# Löwdin orthogonalization as a balance of displacements

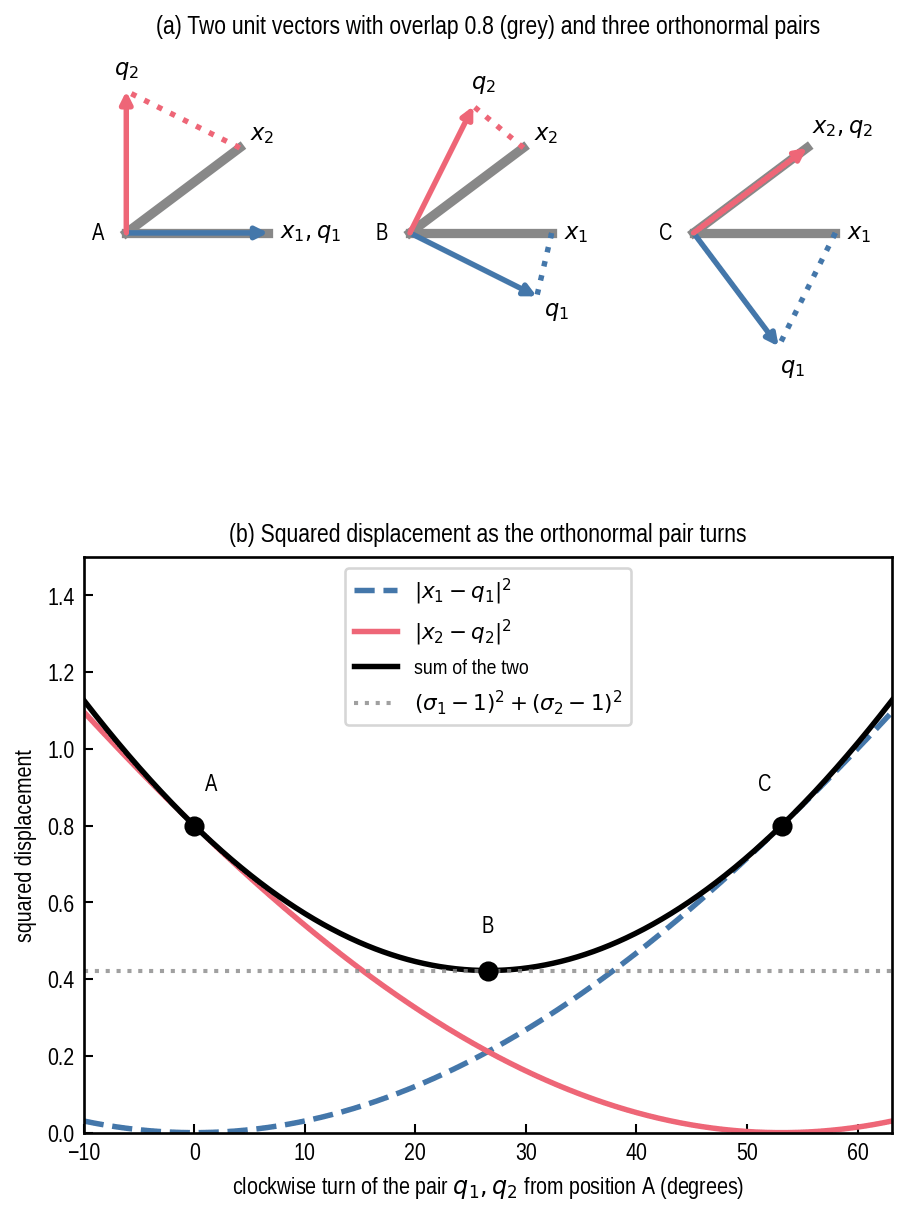

The grey unit vectors $x_1$ and $x_2$, a model for two overlapping orbitals, have overlap $s=0.8$. We want an orthonormal pair $q_1,q_2$ that replaces them with little change. The dotted segments in panel (a) show the displacements. Drawings A and C are the two Gram–Schmidt results: whichever vector is taken first stays put, and the other makes the whole adjustment. In B both move.

## What a small turn costs

Panel (b) turns the pair rigidly from A through B to C. At A the dashed blue curve is flat, while the salmon curve falls steeply. A small turn $\theta$ therefore costs $x_1$ only an amount of order $\theta^2$, but brings $x_2$ a gain of order $\theta$.

The gain is set by the overlap: the salmon slope at A is $-2s$ per radian. To check this, read the salmon curve at $-10^\circ$ and $+10^\circ$, divide the drop by the interval of 0.35 rad, and halve the result to recover $s$. Any nonzero overlap gives a slope, so Gram–Schmidt never sits at the minimum unless the vectors are already orthogonal.

The turn pays until the two slopes cancel, at B. The coloured curves also cross there, because two vectors of equal length share the burden equally. In larger sets the individual displacements generally differ; what is minimized is the sum of their squares.

## The floor

The black curve compares only pairs related by rotation in the plane. The dotted line extends the comparison to every orthonormal pair, including those that leave the plane. Its height follows from $\sigma_{1,2}=\sqrt{1\pm s}$, the singular values of the matrix $X=(x_1\;x_2)$. The black curve touches this floor at one point, which is Löwdin's pair, the columns of $XS^{-1/2}$ with $S=X^\dagger X$.

Compare the heights of B and A to see what sharing saves. For weak overlap their ratio tends to $\tfrac12$, since the two sums approach $s^2/2$ and $s^2$.